What a pressure exponent of 1/2 says about oxygen in silica

Lecturer: Take a model silica at 1200 °C, in equilibrium with O₂ from 0.01 to 1 atm. Let x = p/(1 atm), and treat the gas as ideal and the solutes as dilute. Dissociation, ½O₂ ⇌ O, gives neutral atoms with [O] = K₀√x, so [O] rises by a factor of 10. The oxide also holds fixed acceptors of charge −1, with assumed density A = 10¹⁷ cm⁻³. Holes balance all negative charge; free electrons are left out. Could O⁻ imitate the rise of neutral O?

Student (WRONG ATTEMPT): No. For ½O₂ ⇌ O⁻ + h⁺, mass action gives ch = K√x, where c = [O⁻] and h is the hole density. Take K = s² with an assumed s = 10¹⁵ cm⁻³. Each ion brings one hole, so h = c. Then c = s x^(1/4), which rises by a factor of 3.16. A rise by 10 therefore proves that the atoms are neutral.

Lecturer: Add up the charge at 1 atm. Your holes and ions cancel, and the acceptors are left over: 10¹⁷ uncompensated negative charges per cm³. That is the symptom.

Student: But the reaction does make one hole per ion!

Lecturer: It counts the holes it adds, not the holes present. The faulty line is "h = c". Neutrality requires h = A + c.

Student: Then h still changes with pressure. Why should my 1/4 disappear?

Lecturer: Solve it. Mass action becomes c(A + c) = K√x, with the positive root

c = √(A²/4 + K√x) − A/2.

At 1 atm, c = 1.00 × 10¹³ cm⁻³. Over the whole pressure range h grows by 0.0090 percent, while c grows by a factor of 9.9991. Your attempt makes the rise of O⁻ too small by a factor of 3.16, and its concentration at 1 atm too large by a factor of 100.

Student: That's one model with convenient numbers. What about other species?

Lecturer: Let n/2 O₂ ⇌ Oₙᶻ⁻ + z h⁺, where c is now the concentration of that species alone and K its own constant. Then

c hᶻ = K x^(n/2), h = A + zc.

Take logarithms and differentiate. With m = d ln c/d ln p,

m = (n/2) / [1 + z²c/(A + zc)].

If A = 0 and z ≥ 1, m = n/[2(1 + z)]: 1/2 for O₂⁻, 1/4 for O⁻, 1/6 for O²⁻. If z²c/A → 0, m → n/2: 1 for O₂⁻, 1/2 for both O⁻ and O²⁻. Neutral species have z = 0, so m = n/2 for any A: 1 for O₂, 1/2 for O.

Taking logarithms and differentiating gave an m that, for given n and z, depends only on c/A; it is plotted here for O₂⁻, O⁻ and O²⁻, with the neutral species as horizontal lines. At small c/A the curves for O⁻ and O²⁻ both merge with the line of neutral O at 1/2. At large c/A they drop towards 1/4 and 1/6, while O₂⁻ comes down from 1 towards 1/2.

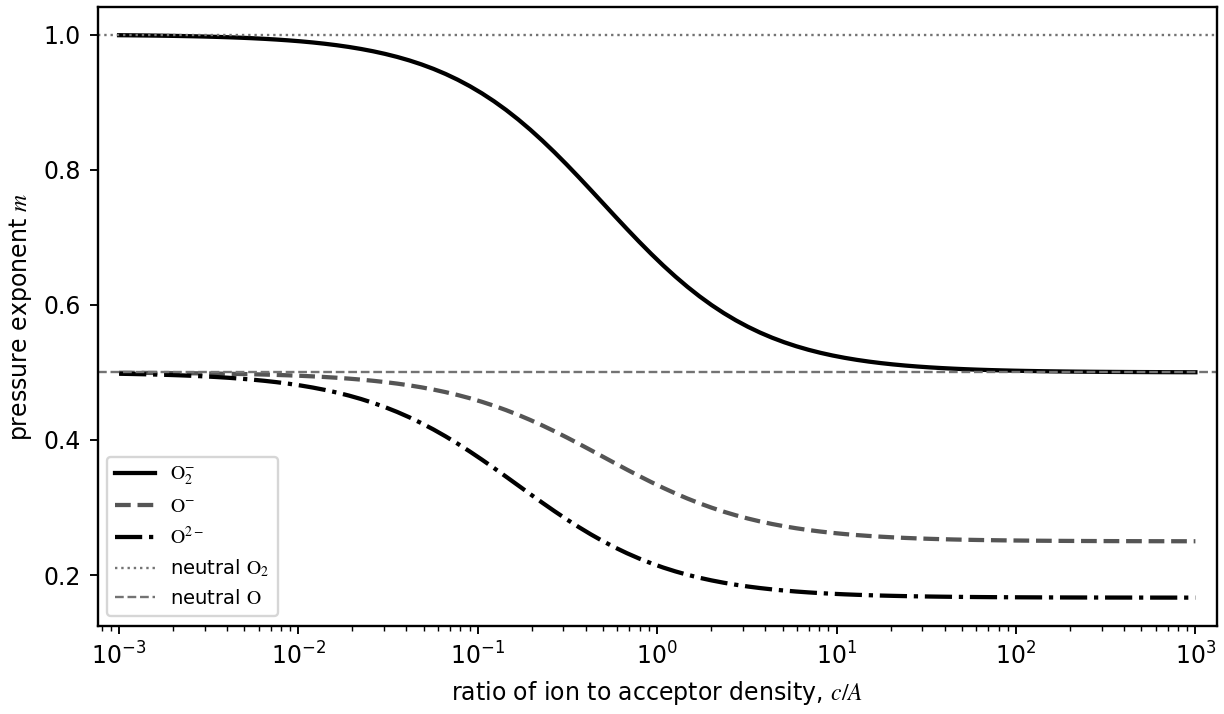

Student: So my 1/2 for neutral O was right all along.

Lecturer: The exponent was; the identification wasn't. With the acceptors setting h, 1/2 tells you that n = 1 and leaves the charge open.

Student: Then how do I find the charge?

Lecturer: Hold p and T, and double A. In this model [O] stays the same, because no hole enters its equilibrium, while [O⁻] at 1 atm falls to 0.500 of its former value.